\section*{How does the image-force gain respond to field, permittivity and barrier height?}

A tungsten gate injects electrons into SiO$_2$ at a field $F=0.9$ V/nm (1 V/nm is 10 MV/cm). The image force multiplies the tunnel current by a gain $G$. Three changes are made, one at a time: the field rises to 1 V/nm, the relative permittivity falls from 3.9 to 3.5 (both assumed), or an interface dipole lowers the barrier by an assumed 0.3 eV. How does $G$ respond?

\subsection*{The gain}

Let $q>0$ be the elementary charge, $\phi$ the barrier height as an energy, $m$ the tunnelling mass and $\varepsilon$ the absolute oxide permittivity. The field is uniform, the oxide is thicker than the tunnel path, and only the emitter's image charge is kept. At distance $x$ from the metal, the barrier above the Fermi level is
\begin{equation}
U(x)=\phi-qFx-\frac{q^2}{16\pi\varepsilon x}.
\end{equation}
The current model is $J=AF^2e^{-Bv(f)}$, with $A$ constant and unaffected by the image force, and
\begin{equation}
B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar qF},\qquad
f=\frac{q^3F}{4\pi\varepsilon\phi^2},\qquad
v(f)\approx 1-f+\frac f6\ln f .
\end{equation}
Without the image force, $v=1$. In the product $Bf$ the field cancels:
\begin{equation}
\eta=Bf=\frac{q^2\sqrt{2m}}{3\pi\varepsilon\hbar\sqrt{\phi}},\qquad
G=e^{B(1-v)}=e^{\eta}f^{-\eta/6}.
\end{equation}

\subsection*{Prediction by reasoning}

Differentiating $\ln G=\eta\,(1-\tfrac16\ln f)$ gives the sensitivities
\begin{equation}
\frac{\partial\ln G}{\partial\ln F}=-\frac{\eta}{6},\quad
\frac{\partial\ln G}{\partial\ln\varepsilon}=-\frac{\eta}{6}(5-\ln f),\quad
\frac{\partial\ln G}{\partial\ln\phi}=-\frac{\eta}{12}(2-\ln f).
\end{equation}
For $f<1$ all three are negative. A higher field therefore lowers the gain, while a lower permittivity or a lower barrier raises it. The field acts through the logarithm alone, so its effect is the weakest per fractional change.

For sizes, take the polycrystalline tungsten work function, 4.55 eV (compiled value, Tran 2019), and subtract an assumed oxide electron affinity of 0.9 eV. This gives $\phi=3.65$ eV. With an assumed mass $m=0.42\,m_e$, the starting values are $\eta=0.856$, $f=0.0249$ and $G=3.98$. Multiplying each sensitivity by the change in the logarithm of its parameter, then exponentiating, gives the estimates below.

\subsection*{Check by calculation}

Now insert the changed parameter into $G$ itself. The last column shows the response of $e^{-B}$, the exponential without image force.

\begin{center}
\begin{tabular}{lccc}
Change & $G$ ratio, estimated & $G$ ratio, calculated & $e^{-B}$ ratio\\ \hline
Field up & 0.985 & 0.985 & 30.9\\
Permittivity down & 1.14 & 1.15 & 1\\
Barrier down & 1.04 & 1.04 & 62.8
\end{tabular}
\end{center}

Each ratio is new value over old. Direct numerical integration of $\sqrt{U}$ between the turning points, in place of the approximate $v$, gives a starting gain of 4.14.

The gain $G$ from the closed formula is plotted against the factor by which one parameter is multiplied, while the other two stay at their starting values among $F=0.9$ V/nm, relative permittivity 3.9 and $\phi=3.65$ eV; the mass is fixed at $0.42\,m_e$. All three curves fall as their parameter grows and cross at the starting gain. For equal fractional changes, the permittivity curve is the steepest and the field curve is nearly flat.

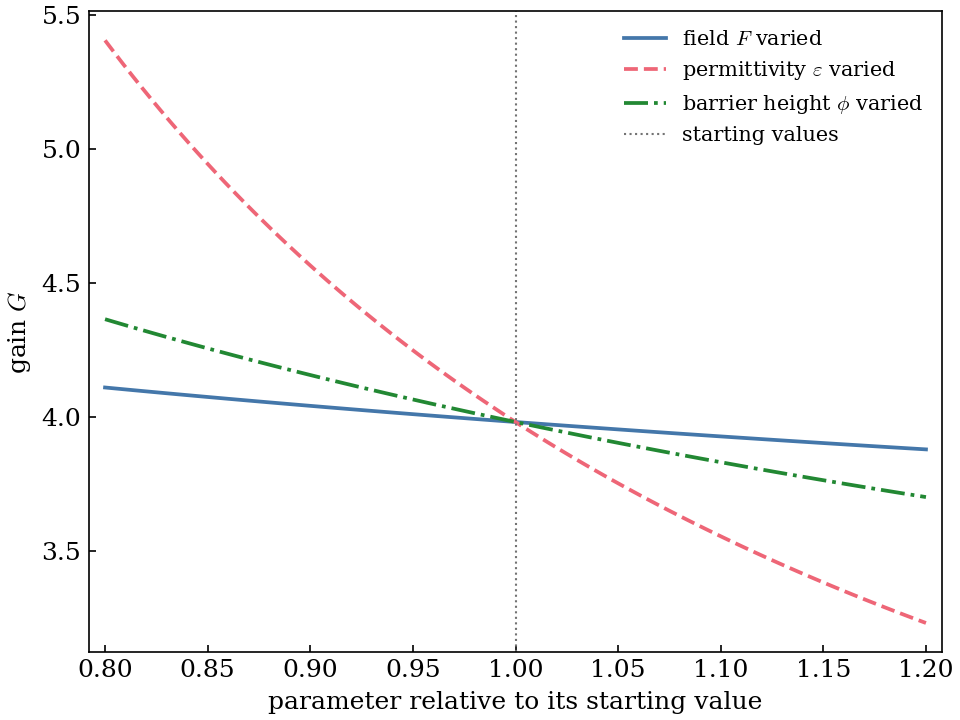

\subsection*{What the plot shows}

On a plot of $\ln(J/F^2)$ against $1/F$, the local slope is
\begin{equation}
\frac{d\ln(J/F^2)}{d(1/F)}=-BF\left(1-\frac f6\right).
\end{equation}
The image force reduces its magnitude by 0.42\% at the starting field and by 0.46\% at the higher one. In this model the image force thus shifts the line upward by nearly $\ln G$ and leaves its slope almost unchanged. A barrier height extracted from the slope hardly registers the image force; a current calculated without it is too low by the factor $G$.